# Fourier kernels of the error-function split of the Coulomb interaction

The error-function split divides the Coulomb interaction into a long-range (lr) and a short-range (sr) part,

$$\frac1r=v_{\rm lr}(r)+v_{\rm sr}(r),\qquad v_{\rm lr}=\frac{\operatorname{erf}(\mu r)}{r},\qquad v_{\rm sr}=\frac{\operatorname{erfc}(\mu r)}{r}.\tag{1}$$

Their three-dimensional Fourier transforms at wave number $q>0$ are

$$\tilde v_{\rm lr}(q)=\frac{4\pi}{q^2}\,e^{-q^2/4\mu^2},\qquad \tilde v_{\rm sr}(q)=\frac{4\pi}{q^2}\left(1-e^{-q^2/4\mu^2}\right),\tag{2}$$

and the short-range kernel is finite at the origin:

$$\tilde v_{\rm sr}(0)=\frac{\pi}{\mu^2}.\tag{3}$$

We derive (2) and (3) twice. Route A builds both parts from Gaussians. Route B reduces the transform to a radial integral and sums a series of moments. After listing what each route assumes, we show that the $1/q^2$ singularity of a range-separated Fock operator belongs to its long-range fraction alone, and we work out the consequence for the band of a model metal.

## Conventions

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in bohr and energies in hartree. Space is three-dimensional and unbounded. The range parameter $\mu$ is a real, positive constant with the dimension of an inverse length. The error function and its complement are

$$\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-t^2}dt,\qquad \operatorname{erfc}z=1-\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_z^\infty e^{-t^2}dt.\tag{4}$$

The Fourier transform of an absolutely integrable function is

$$\tilde f(\mathbf q)=\int d^3r\;e^{-i\mathbf q\cdot\mathbf r}f(\mathbf r),\tag{5}$$

and the inverse transform carries the factor $(2\pi)^{-3}$.

**The short-range part is integrable.** Put $t=z+w$ in the second integral of (4). For $z,w\ge0$ we have $e^{-(z+w)^2}\le e^{-z^2}e^{-w^2}$, and therefore $\operatorname{erfc}z\le e^{-z^2}$. The $1/r$ singularity at the origin is integrable against the volume element $4\pi r^2dr$. Hence (5) applies to $v_{\rm sr}$ as it stands.

**The long-range part is not.** It tends to the finite value $2\mu/\sqrt\pi$ at the origin, but $r\,v_{\rm lr}\to1$ at large $r$. Its transform, like that of $1/r$, needs a wider definition. Let $\varphi(\mathbf q)$ be a test function, meaning a smooth function that decays faster than any power together with all its derivatives. Its transform $\tilde\varphi(\mathbf r)$, formed as in (5) with the two variables exchanged, is again a test function. For integrable $f$, Fubini's theorem gives

$$\int d^3q\;\tilde f(\mathbf q)\,\varphi(\mathbf q)=\int d^3r\;f(\mathbf r)\,\tilde\varphi(\mathbf r).\tag{6}$$

For $v_{\rm lr}$ and $1/r$ we take (6), required for every test function, as the definition of $\tilde f$. This is the transform in the sense of tempered distributions. It is linear and unique.

**Limit rule.** Suppose that a family of integrable functions $f_\eta$ obeys $|f_\eta|\le1/r$ and $|\tilde f_\eta|\le4\pi/q^2$. Suppose also that, as $\eta\to0$, $f_\eta\to f$ at each $r>0$ and $\tilde f_\eta\to h$ at each $q>0$. Then $\tilde f=h$.

To prove it, write (6) for $f_\eta$. Both $1/r$ and $1/q^2$ are locally integrable in three dimensions, so $|\tilde\varphi|/r$ and $4\pi|\varphi|/q^2$ are integrable bounds for the two integrands. Dominated convergence carries the limit through both sides and gives (6) with $f$ and $h$. In particular, the transform contains no additional term proportional to $\delta(\mathbf q)$.

## Route A: a superposition of Gaussians

### A1. Write the interaction as an integral over Gaussians

Substitute $t=sr$ in (4). The factor $r$ from $dt=r\,ds$ cancels the $1/r$ in (1). For $0\le a<b\le\infty$ this gives the window function

$$w_{a,b}(r)=\frac{2}{\sqrt\pi}\int_a^b e^{-s^2r^2}ds=\frac{\operatorname{erf}(br)-\operatorname{erf}(ar)}{r}.\tag{7}$$

The three interactions in (1) are three windows:

$$v_{\rm lr}=w_{0,\mu},\qquad v_{\rm sr}=w_{\mu,\infty},\qquad \frac1r=w_{0,\infty}.$$

The split thus sorts Gaussians by their width $1/s$. Those wider than $1/\mu$ make up the long-range part, and the narrower ones make up the short-range part.

### A2. Transform one Gaussian

In one dimension define, for $s>0$,

$$G(p)=\int_{-\infty}^{\infty}e^{-s^2\xi^2}e^{-ip\xi}\,d\xi .$$

Differentiation under the integral is allowed because $|\xi|e^{-s^2\xi^2}$ is integrable. Use $\xi e^{-s^2\xi^2}=-(2s^2)^{-1}\,d e^{-s^2\xi^2}/d\xi$ and integrate by parts. The boundary terms vanish, leaving

$$G'(p)=\frac{i}{2s^2}\int_{-\infty}^{\infty}e^{-ip\xi}\,\frac{d}{d\xi}e^{-s^2\xi^2}\,d\xi=-\frac{p}{2s^2}\,G(p).$$

The initial value is the Gaussian integral $G(0)=\sqrt\pi/s$, so $G(p)=(\sqrt\pi/s)\,e^{-p^2/4s^2}$. In three dimensions both the Gaussian and the plane wave factorise in Cartesian coordinates. The product of three such factors is

$$\int d^3r\;e^{-i\mathbf q\cdot\mathbf r}e^{-s^2r^2}=\frac{\pi^{3/2}}{s^3}\,e^{-q^2/4s^2}.\tag{8}$$

### A3. Exchange the two integrations

To transform (7) we want to integrate over $\mathbf r$ before $s$. Fubini's theorem permits this if the double integral of the absolute value is finite. The plane wave has modulus one and the Gaussians are positive, so (8) at $q=0$ evaluates that double integral:

$$\int d^3r\;w_{a,b}(r)=2\pi\int_a^b\frac{ds}{s^3}=\pi\left(\frac1{a^2}-\frac1{b^2}\right).\tag{9}$$

It is finite for $a>0$, including the case $b=\infty$. For such windows,

$$\tilde w_{a,b}(q)=2\pi\int_a^b\frac{e^{-q^2/4s^2}}{s^3}\,ds .$$

The integrand is a total derivative, since

$$\frac{d}{ds}\,e^{-q^2/4s^2}=\frac{q^2}{2s^3}\,e^{-q^2/4s^2}.$$

For $q>0$ we therefore obtain

$$\tilde w_{a,b}(q)=\frac{4\pi}{q^2}\left(e^{-q^2/4b^2}-e^{-q^2/4a^2}\right).\tag{10}$$

### A4. The short-range kernel

Set $a=\mu$ and $b=\infty$. The first exponential in (10) becomes one, and

$$\tilde v_{\rm sr}(q)=\frac{4\pi}{q^2}\left(1-e^{-q^2/4\mu^2}\right).$$

At $q=0$ the transform is the volume integral (9), which for this window equals $\pi/\mu^2$. This proves (3) without taking a limit in $q$.

### A5. The long-range kernel

The long-range window has $a=0$, where (9) diverges. Take instead $f_\eta=w_{\eta,\mu}$ with $0<\eta<\mu$. By (7), $0\le f_\eta\le1/r$ and $f_\eta\to v_{\rm lr}$. By (10), $0\le\tilde f_\eta\le4\pi/q^2$, and at fixed $q>0$ the term $e^{-q^2/4\eta^2}$ tends to zero. The limit rule applies and gives

$$\tilde v_{\rm lr}(q)=\frac{4\pi}{q^2}\,e^{-q^2/4\mu^2}.$$

This completes (2). Adding the two kernels yields $4\pi/q^2$ for the transform of $1/r$, which on this route is a result and not an ingredient.

## Route B: a radial integral and its moments

### B1. Integrate over angles

Let $f$ be integrable and depend on $r$ alone. With the polar axis along $\mathbf q$, the angular part of (5) is

$$2\pi\int_{-1}^{1}e^{-iqr\cos\theta}\,d(\cos\theta)=4\pi\,\frac{\sin qr}{qr}.$$

The transform becomes a sine integral,

$$\tilde f(q)=\frac{4\pi}{q}\int_0^\infty r f(r)\sin(qr)\,dr.\tag{11}$$

For the short-range part the factor $r$ cancels the Coulomb denominator:

$$\tilde v_{\rm sr}(q)=\frac{4\pi}{q}\int_0^\infty\operatorname{erfc}(\mu r)\sin(qr)\,dr.\tag{12}$$

### B2. Compute the odd moments

The power series of the sine contains the odd powers of $r$, so we need

$$M_n=\int_0^\infty r^{2n+1}\operatorname{erfc}(\mu r)\,dr,\qquad n=0,1,2,\dots$$

Integrate by parts, using $d\operatorname{erfc}(\mu r)/dr=-(2\mu/\sqrt\pi)\,e^{-\mu^2r^2}$ from (4). The boundary term $r^{2n+2}\operatorname{erfc}(\mu r)/(2n+2)$ vanishes at the origin, and it vanishes at infinity because $\operatorname{erfc}z\le e^{-z^2}$. The substitution $t=\mu^2r^2$ turns what remains into Euler's integral for the gamma function:

$$M_n=\frac{\mu}{(n+1)\sqrt\pi}\int_0^\infty r^{2n+2}e^{-\mu^2r^2}dr=\frac{\Gamma(n+\tfrac32)}{2(n+1)\sqrt\pi\,\mu^{2n+2}}.$$

Repeated use of $\Gamma(z+1)=z\Gamma(z)$, starting from $\Gamma(\tfrac12)=\sqrt\pi$, gives

$$\Gamma(n+\tfrac32)=\frac{(2n+2)!\,\sqrt\pi}{4^{n+1}(n+1)!}.$$

Since $(2n+2)!/[2(n+1)]=(2n+1)!$, the moments are

$$M_n=\frac{(2n+1)!}{(n+1)!\,(4\mu^2)^{n+1}}.\tag{13}$$

### B3. Sum the series

Insert $\sin qr=\sum_n(-1)^n(qr)^{2n+1}/(2n+1)!$ into (12), and write $x=q^2/4\mu^2$. Integration term by term is allowed if the integrals of the absolute values have a finite sum. By (13) that sum is

$$\sum_{n=0}^\infty\frac{q^{2n+1}M_n}{(2n+1)!}=\frac1q\sum_{n=0}^\infty\frac{x^{n+1}}{(n+1)!}=\frac{e^x-1}{q},$$

which is finite at every $q>0$. Restoring the signs, we find

$$\tilde v_{\rm sr}(q)=\frac{4\pi}{q^2}\sum_{n=0}^\infty\frac{(-1)^nx^{n+1}}{(n+1)!}=\frac{4\pi}{q^2}\left(1-e^{-x}\right).\tag{14}$$

This is the short-range kernel of (2). At $q=0$, definition (5) gives $\tilde v_{\rm sr}(0)=4\pi M_0$. With $M_0=1/4\mu^2$ from (13), this is (3).

### B4. Transform the bare interaction

For $1/r$ use the integrable family $f_\eta=e^{-\eta r}/r$ with $\eta>0$. Equation (11) gives

$$\tilde f_\eta(q)=\frac{4\pi}{q}\operatorname{Im}\int_0^\infty e^{-(\eta-iq)r}dr=\frac{4\pi}{q}\operatorname{Im}\frac{1}{\eta-iq}=\frac{4\pi}{q^2+\eta^2}.\tag{15}$$

Here $f_\eta\le1/r$ and $\tilde f_\eta\le4\pi/q^2$, and each tends to its bound as $\eta\to0$. By the limit rule, the transform of $1/r$ is $4\pi/q^2$.

### B5. Subtract

The transform is linear and $v_{\rm lr}=1/r-v_{\rm sr}$. Therefore

$$\tilde v_{\rm lr}(q)=\frac{4\pi}{q^2}-\frac{4\pi}{q^2}\left(1-e^{-x}\right)=\frac{4\pi}{q^2}\,e^{-q^2/4\mu^2},$$

which completes the second derivation of (2) and (3).

## What each route assumes

**Shared premises.** Both routes use unbounded three-dimensional space, the convention (5), and a real $\mu>0$ that does not depend on position. Both treat the short-range part as an ordinary integral and the long-range part through (6) and the limit rule. Neither expands in a small parameter and truncates, so (2) holds for every ratio $q/\mu>0$.

**Route A** needs the interaction to be a superposition of Gaussians, which (7) supplies, and it needs the transform (8) of a single Gaussian. It performs no angular integration: the dimension of space enters as the number of Cartesian factors in (8). Its exchange of integrations rests on the convergence of $\int ds/s^3$ at the lower end of the window. That same integral is the value at $q=0$, so this route traces the divergence of $\tilde v_{\rm lr}$ to the arbitrarily wide Gaussians near $s=0$.

**Route B** needs spherical symmetry for (11), and moments that grow slowly enough for the series to converge absolutely. It does not use the transform of a Gaussian: the exponential in (14) arises from summing the series. The condition on the moments is stronger than integrability. For $e^{-\eta r}/r$ the corresponding moments are $(2n+1)!/\eta^{2n+2}$, and the series $4\pi\sum_n(-1)^nq^{2n}/\eta^{2n+2}$ diverges for $q\ge\eta$. This is why step B4 evaluates its integral directly. Route B also needs the transform of $1/r$ before it can reach the long-range kernel.

| | Route A | Route B |
|---|---|---|
| Coordinates | Cartesian | Spherical |
| Operations exchanged | Integrals over $s$ and $\mathbf r$ | Sum over $n$ and integral over $r$ |
| Regulator of the tail | Omit Gaussians with $s<\eta$ | Multiply $1/r$ by $e^{-\eta r}$ |
| Origin of $\pi/\mu^2$ | $2\pi\int_\mu^\infty ds/s^3$ | $4\pi M_0$ |
| Role of $4\pi/q^2$ | Consequence | Intermediate step |

The two regulators lead to the same kernel because each satisfies the limit rule and the transform defined by (6) is unique.

## Which Fock fraction is singular

The short-range kernel can be written as an average of exponentials,

$$\tilde v_{\rm sr}(q)=\frac{\pi}{\mu^2}\int_0^1e^{-xt}\,dt=\frac{\pi}{\mu^2}-\frac{\pi q^2}{8\mu^4}+O(q^4).\tag{16}$$

The integral shows that it is smooth, positive and decreasing in $q$, with the maximum $\pi/\mu^2$ at the origin. The long-range kernel is a product of two positive decreasing factors, so it decreases too. At small $q$ it equals $4\pi/q^2-\pi/\mu^2+O(q^2)$ and thus contains the whole Coulomb singularity. The two kernels are equal where $e^{-x}=1/2$, that is, at $q/\mu=2\sqrt{\ln2}$ = 1.67. Multiplied by $\mu^2$, each is a function of $q/\mu$:

| $q/\mu$ | $\mu^2\tilde v_{\rm sr}$ | $\mu^2\tilde v_{\rm lr}$ |
|---|---|---|
| 0 | 3.14 | divergent |
| 1 | 2.78 | 9.79 |
| 2 | 1.99 | 1.16 |
| 4 | 0.771 | 0.0144 |

Consider a generalised Kohn-Sham scheme that treats a fraction $\alpha_{\rm sr}$ of short-range exchange and a fraction $\alpha_{\rm lr}$ of long-range exchange in Fock form, with both fractions between 0 and 1. The remaining exchange and correlation are taken as an explicit functional of the density, which contributes a local potential. The nonlocal operator is

$$(\hat K\psi)(\mathbf r)=-\int d^3r'\,\rho(\mathbf r,\mathbf r')\,u(|\mathbf r-\mathbf r'|)\,\psi(\mathbf r'),\qquad u=\alpha_{\rm sr}v_{\rm sr}+\alpha_{\rm lr}v_{\rm lr}.\tag{17}$$

Here $\rho(\mathbf r,\mathbf r')=\sum_j\phi_j(\mathbf r)\phi_j^*(\mathbf r')$ runs over the occupied orbitals with the spin of $\psi$. By (2), the kernel is

$$\tilde u(q)=\frac{4\pi\alpha_{\rm lr}}{q^2}+(\alpha_{\rm sr}-\alpha_{\rm lr})\,\tilde v_{\rm sr}(q).\tag{18}$$

By (16), the second term is at most $|\alpha_{\rm sr}-\alpha_{\rm lr}|\,\pi/\mu^2$ in magnitude. Hence $q^2\tilde u\to4\pi\alpha_{\rm lr}$ as $q\to0$, whatever the values of $\alpha_{\rm sr}$ and $\mu>0$. **The Fock kernel is bounded if and only if $\alpha_{\rm lr}=0$.** We call that case, with $\alpha_{\rm sr}>0$, screened exchange. Its kernel at the origin is $\tilde u(0)=\alpha_{\rm sr}\pi/\mu^2$.

## Screened exchange in a model metal

### The band

As a stand-in for an aluminium line we take a spin-unpolarised homogeneous electron gas at zero temperature on a uniform neutralising background. Its density is $n_e=3/(4\pi r_s^3)$, which defines the radius $r_s$. The orbitals are plane waves, occupied up to $k_F=(3\pi^2n_e)^{1/3}$. All local potentials are constant in this state.

The density matrix of one spin is the integral of $e^{i\mathbf k'\cdot(\mathbf r-\mathbf r')}/(2\pi)^3$ over the Fermi sphere. Applying (17) to a plane wave of wave vector $\mathbf k$ then gives the band, up to a constant:

$$\varepsilon(k)=\frac{k^2}{2}+\Sigma(k),\qquad \Sigma(k)=-\int_{k'<k_F}\frac{d^3k'}{(2\pi)^3}\,\tilde u(|\mathbf k'-\mathbf k|).\tag{19}$$

Let $\Sigma_{\rm C}$ and $\Sigma_{\rm sr}$ denote this integral with $4\pi/q^2$ and $\tilde v_{\rm sr}$ in place of $\tilde u$. By (18), $\Sigma=\alpha_{\rm lr}\Sigma_{\rm C}+(\alpha_{\rm sr}-\alpha_{\rm lr})\Sigma_{\rm sr}$.

### The slope at the Fermi surface

In the variable $\mathbf q=\mathbf k'-\mathbf k$, the domain of (19) is a ball centred at $-\mathbf k$. Changing $k$ shifts this ball, so the derivative is an integral over its surface. Let $c$ be the cosine of the angle between $\mathbf k$ and $\mathbf k'$. On the surface $q^2=k^2+k_F^2-2kk_Fc$, and

$$\Sigma'(k)=\frac{k_F^2}{4\pi^2}\int_{-1}^1c\,\tilde u(q)\,dc=\frac{1}{8\pi^2k^2}\int_{|k-k_F|}^{k+k_F}q\,(k^2+k_F^2-q^2)\,\tilde u(q)\,dq.\tag{20}$$

This holds for $k>0$ with $k\ne k_F$, and also at $k_F$ when the kernel is bounded. Positive $c$ corresponds to smaller $q$ than negative $c$, and $\tilde u$ does not increase with $q$, so $\Sigma'\ge0$. The band therefore rises monotonically, and the Fermi sphere holds its lowest states. The density of states per volume, for both spins, is $g=k^2/[\pi^2\varepsilon'(k)]$.

For the bare kernel, (20) gives

$$\Sigma_{\rm C}'(k)=\frac{1}{2\pi k^2}\left[(k^2+k_F^2)\ln\frac{k+k_F}{|k-k_F|}-2kk_F\right].\tag{21}$$

The slope $\Sigma_{\rm sr}'$ is bounded because $\tilde v_{\rm sr}$ is. Near the Fermi surface, then,

$$\varepsilon'(k)=\frac{\alpha_{\rm lr}}{\pi}\ln\frac{2k_F}{|k-k_F|}+\text{bounded terms}.\tag{22}$$

For any $\alpha_{\rm lr}>0$ the group velocity $\varepsilon'$ diverges at $k_F$, and the density of states vanishes at the Fermi level.

For screened exchange we can set $k=k_F$ in (20). With $x=q^2/4\mu^2$ as before and $y=k_F^2/\mu^2$,

$$\Sigma_{\rm sr}'(k_F)=\frac1{2\pi}\int_0^y\left(1-\frac{2x}{y}\right)\frac{1-e^{-x}}{x}\,dx .$$

We use the identity $\int_0^y(1-e^{-x})\,dx/x=\gamma_E+\ln y+E_1(y)$, where $\gamma_E$ is Euler's constant and $E_1(y)=\int_y^\infty e^{-t}dt/t$. It gives

$$\Sigma_{\rm sr}'(k_F)=\frac1{2\pi}\left[\gamma_E+\ln y+E_1(y)-2+\frac{2(1-e^{-y})}{y}\right].\tag{23}$$

The Fermi velocity $\varepsilon'(k_F)=k_F+\alpha_{\rm sr}\Sigma_{\rm sr}'(k_F)$ is finite. The density of states at the Fermi level, relative to its free-electron value $g_0$, is $g/g_0=k_F/\varepsilon'(k_F)$. As $\mu\to0$, (23) approaches $[\ln(k_F/\mu)+\gamma_E/2-1]/\pi$, so $\mu$ takes the place of $|k-k_F|$ as the cutoff of the logarithm.

### The occupied bandwidth

At $k=0$ the domain of (19) is the ball $q<k_F$, and

$$\Sigma_{\rm sr}(0)=-\frac2\pi\int_0^{k_F}\left(1-e^{-q^2/4\mu^2}\right)dq=-\frac2\pi\left[k_F-\sqrt\pi\,\mu\operatorname{erf}\frac{k_F}{2\mu}\right].\tag{24}$$

At $k=k_F$, the point $\mathbf k+\mathbf q$ lies inside the Fermi sphere when the cosine of the angle between $\mathbf q$ and $\mathbf k$ is below $-q/2k_F$. For $q\le2k_F$ this selects a fraction $\tfrac12(1-q/2k_F)$ of all directions, so

$$\begin{aligned}\Sigma_{\rm sr}(k_F)&=-\frac1\pi\int_0^{2k_F}\left(1-\frac{q}{2k_F}\right)\left(1-e^{-q^2/4\mu^2}\right)dq\\&=-\frac1\pi\left[k_F-\sqrt\pi\,\mu\operatorname{erf}\frac{k_F}{\mu}+\frac{\mu^2}{k_F}\left(1-e^{-y}\right)\right].\end{aligned}\tag{25}$$

Omitting the exponentials from the two integrands gives $\Sigma_{\rm C}(0)=-2k_F/\pi$ and $\Sigma_{\rm C}(k_F)=-k_F/\pi$. The occupied bandwidth $W=\varepsilon(k_F)-\varepsilon(0)$ is therefore

$$W=\frac{k_F^2}{2}+\alpha_{\rm lr}\frac{k_F}{\pi}+(\alpha_{\rm sr}-\alpha_{\rm lr})\left[\Sigma_{\rm sr}(k_F)-\Sigma_{\rm sr}(0)\right].\tag{26}$$

### Numbers for the model

We assume $r_s$ = 2 bohr, a Fock fraction of 0.25, and the three range parameters $\mu$ = 0.1, 0.3 and 1.0 bohr⁻¹. Because these parameters are assumed, the results belong to the model and are not properties of aluminium. The density is 2.01 × 10²³ cm⁻³ and $k_F$ = 0.960 bohr⁻¹. The table follows from (18), (22), (23) and (26).

| $\alpha_{\rm sr}$ | $\alpha_{\rm lr}$ | $\mu$ (bohr⁻¹) | $\tilde u(0)$ (hartree bohr³) | $W$ (eV) | $\varepsilon'(k_F)/k_F$ | $g/g_0$ |
|---|---|---|---|---|---|---|
| 0 | 0 | any | 0 | 12.53 | 1 | 1 |
| 0.25 | 0 | 1.0 | 0.785 | 12.56 | 1.002 | 0.998 |
| 0.25 | 0 | 0.3 | 8.73 | 13.31 | 1.046 | 0.956 |
| 0.25 | 0 | 0.1 | 78.5 | 14.20 | 1.129 | 0.885 |
| 0.25 | 0.25 | any | divergent | 14.61 | divergent | 0 |

Down the table the bandwidth and the Fermi velocity both grow, but they respond differently to the singularity. The bandwidth comes from the volume integral (19), whose measure $q^2dq$ cancels $1/q^2$, so it is finite in every row. The Fermi velocity comes from the surface integral (20), whose measure $q\,dq$ leaves a logarithmic divergence unless $\alpha_{\rm lr}=0$.

The surface integral (20) gives the exchange part $\Sigma'(k)$ of the group velocity, plotted here in units of $k_F$ for $r_s$ = 2 bohr and $\alpha_{\rm sr}$ = 0.25. The unscreened curve ($\alpha_{\rm lr}=\alpha_{\rm sr}$) diverges logarithmically at $k_F$, whereas the three screened curves ($\alpha_{\rm lr}=0$) stay finite and fall as $\mu$ grows. At $\mu$ = 0.1 bohr⁻¹ the screened curve follows the unscreened one except within a few $\mu$ of the Fermi surface, where the singularity is rounded into a finite peak.

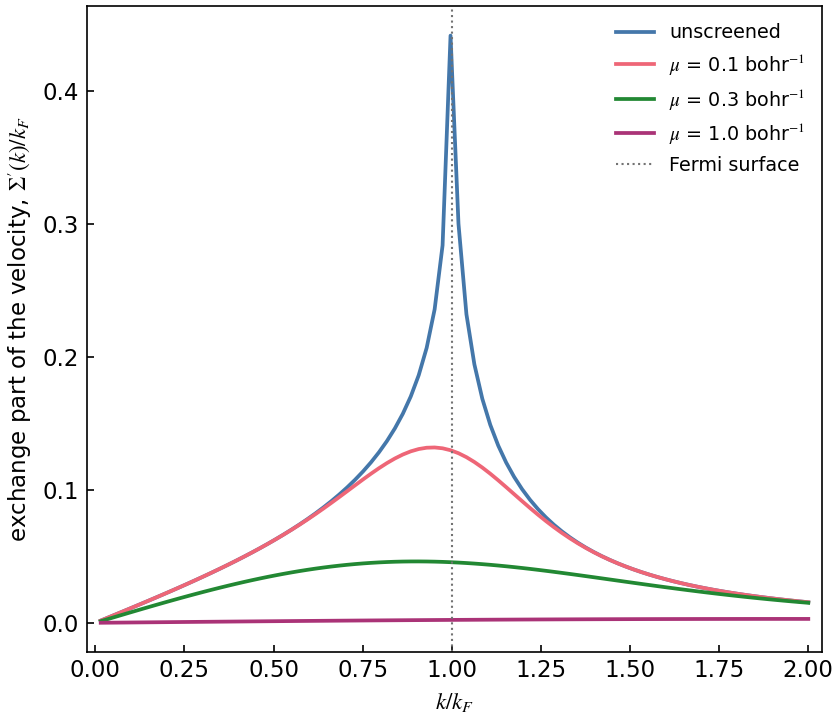

At $\mu$ = 0.1 bohr⁻¹, screened exchange keeps 80 % of the band widening produced by the same fraction of unscreened exchange. Its density of states at the Fermi level is 89 % of the free-electron value, whereas the unscreened kernel makes it zero.